Where the velocity stops rising: the logarithmic-slope rule

Conventions. Electrons drift in a uniform field of magnitude F. Their speed v along the electric force is positive, and q is the elementary charge. The mean energy per electron above its value at lattice equilibrium is u > 0. The mobility is the ratio μ = v/F, not the derivative dv/dF, and it depends on the field through u alone. The energy relaxation time τ is constant until Problem 5. The central quantity is

a(u) = d ln μ / d ln u.

It is a local slope and may change with u.

Problem 1. Where does the condition a < 1 come from?

Write the energy balance at fixed field and find when its steady state is stable. Assume that μ follows u without delay.

Solution. The field supplies the power qFv = qμF² to each electron, and relaxation removes u/τ:

du/dt = qμ(u)F² − u/τ.

In the steady state qμF² = u/τ. Displace the energy by a small δu at fixed F. Since dμ/du = aμ/u, the supplied power changes by

qF²(aμ/u) δu = (a/τ) δu,

where the steady-state balance was used in the last step. The loss changes by δu/τ. Hence

d(δu)/dt = −[(1 − a)/τ] δu.

The disturbance decays if a < 1 and grows if a > 1. The condition therefore selects states whose energy is stable at fixed field. At a = −1 the disturbance decays with the time τ/2.

Problem 2. How fast does the energy rise with the field?

Find d ln u / d ln F along the steady states.

Solution. Take the logarithm of qμF² = u/τ and differentiate, with q and τ constant:

a d ln u + 2 d ln F = d ln u.

Therefore

d ln u / d ln F = 2/(1 − a).

This is positive for a < 1. If a < 1 holds at all energies considered, F grows strictly with u, so each field reached belongs to one energy, and v is a single-valued function of F.

The absorbed power qFv equals u/τ, so it rises with the field as well. This remains true where v itself falls.

Problem 3. Why do 1 + a and 1 − a appear as a ratio?

Derive the slope of ln v against ln F and read off its sign.

Solution. Combine v = μF with qFv = u/τ. Eliminating v gives the field, and eliminating F gives the velocity:

F² = u/(qμτ),
v² = μu/(qτ).

The field contains the quotient u/μ and the velocity contains the product μu. Differentiating the logarithms gives

d ln F / d ln u = (1 − a)/2,
d ln v / d ln u = (1 + a)/2.

Their ratio is the rule:

d ln v / d ln F = (1 + a)/(1 − a).

For a < 1 the denominator is positive, and the numerator decides the sign:

−1 < a < 1: v rises with F.
a = −1: v is stationary.
a < −1: v falls with F.

Because v/F = μ, the differential mobility is

dv/dF = μ(1 + a)/(1 − a).

A falling mobility (a < 0) is thus not enough for a negative dv/dF. The mobility must fall faster than 1/u, so that the product μu falls. The falling branch satisfies a < 1, so its energy is still stable at fixed uniform field.

The slope can also be written as −1 + 2/(1 − a). For a < 1 it stays above −1, so v falls more slowly than 1/F.

Problem 4. Does a = −1 mean saturation or a peak?

Distinguish the case in which a = −1 over an interval from the case in which a passes through −1.

Solution. If a = −1 throughout an interval of energy, then μ = C/u there, with C constant. Problem 3 gives v² = C/(qτ), which does not depend on the field. This is saturation over the corresponding interval of fields.

If a equals −1 at a single energy, the slope vanishes at a single field. Let a′ = da/d ln u. The chain rule gives

d² ln v / d(ln F)² = [2/(1 − a)²] · a′ · [2/(1 − a)] = 4a′/(1 − a)³.

The first bracket is the derivative of (1 + a)/(1 − a) with respect to a, and the last is the result of Problem 2. At a = −1 the second derivative equals a′/2. For a′ < 0 the velocity has a local maximum v_p at a field F_p. To second order in ln(F/F_p),

ln(v/v_p) = (a′/4) [ln(F/F_p)]²,

with a′ taken at the peak. The value a = −1 locates the stationary point, and a′ sets the sharpness of the peak.

Problem 5. What does the constant relaxation time conceal?

Let τ depend on u, with b = d ln τ / d ln u. Find the new slope and its value at a = −1.

Solution. The expressions for F² and v² in Problem 3 still hold, now with τ(u). Each logarithmic derivative acquires the term −b/2:

d ln F / d ln u = (1 − a − b)/2,
d ln v / d ln u = (1 + a − b)/2.

Hence

d ln v / d ln F = (1 + a − b)/(1 − a − b).

The loss u/τ now changes by (1 − b)δu/τ in the argument of Problem 1, so stability requires a + b < 1. Within this range the stationary point lies at a = b − 1.

At a = −1 the slope is −b/(2 − b). For 0 < b < 2 the velocity is already falling there; for b < 0 it is still rising. Near a = −1 the sign of the slope therefore cannot be found from the mobility alone: the energy dependence of τ is needed too.

Problem 6. A GaN-type channel near its velocity peak

Treat a model n-type channel in the role of GaN near its velocity peak. Its mobility law is assumed to be

μ(u) = μ_L/[1 + (u/u₁)²],

with assumed parameters μ_L = 400 cm²/(V s), u₁ = 0.8 eV and constant τ = 0.2 ps. Find the peak, then the slope at 0.8 and 1.2 times the peak field.

Solution. Put x = u/u₁. Differentiating ln μ gives

a = −2x²/(1 + x²).

As x grows from zero, a falls steadily from 0 towards −2. It stays below 1, so every steady state is stable, and it crosses −1 once, at x = 1. By Problem 3 the velocity rises before this point and falls after it. The crossing is the velocity peak.

The steady-state relations become

F² = [u₁/(qμ_Lτ)] x(1 + x²),
v² = [μ_L u₁/(qτ)] x/(1 + x²).

At x = 1 they give

F_p = √[2u₁/(qμ_Lτ)] = 141 kV/cm,
v_p = √[μ_L u₁/(2qτ)] = 2.83 × 10⁷ cm/s.

For another field, dividing F² by F_p² leaves one equation for x:

x(1 + x²) = 2(F/F_p)².

Its left side increases with x, so it has one positive root. The root gives u and a, and the rule gives the slope.

At F = 0.8 F_p:
u = 0.631 eV
a = −0.767
d ln v / d ln F = 0.132
v = 2.79 × 10⁷ cm/s
dv/dF = 32.5 cm²/(V s)

At F = F_p:
u = 0.8 eV
a = −1
d ln v / d ln F = 0
v = 2.83 × 10⁷ cm/s
dv/dF = 0

At F = 1.2 F_p:
u = 0.953 eV
a = −1.17
d ln v / d ln F = −0.0796
v = 2.81 × 10⁷ cm/s
dv/dF = −13.2 cm²/(V s)

The differential mobility changes sign across the peak, while the ratio v/F stays positive.

The peak formula of Problem 4 can now be compared with the full solution. Here

a′ = −4x²/(1 + x²)²,

which is −1 at x = 1, so ln(v/v_p) = −¼[ln(F/F_p)]² to second order. At 1.2 F_p this predicts a velocity 0.83 percent below the peak; the full solution gives 0.76 percent.

How far from the peak does the second-order formula remain a good guide to the velocity? The plot compares it with the full solution as the field varies, with μ_L = 400 cm²/(V s), u₁ = 0.8 eV and τ = 0.2 ps held fixed. The curves nearly coincide around F_p, but farther out the formula gives too high a velocity on the low-field side and too low a velocity on the high-field side.

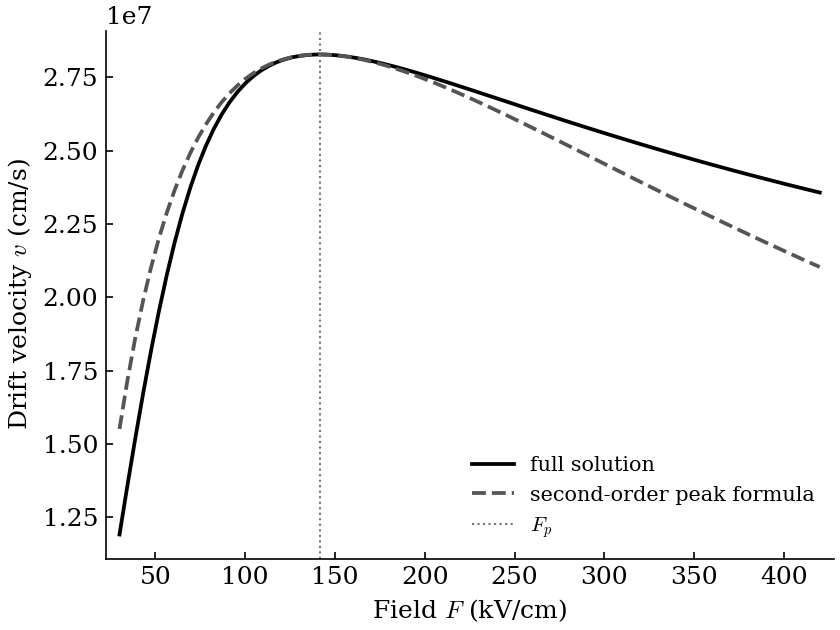

In this model the approach to a = −1 is a passage through a maximum, not saturation. Beyond it the electrons absorb more power and carry more energy, yet drift more slowly, because μ falls faster than 1/u.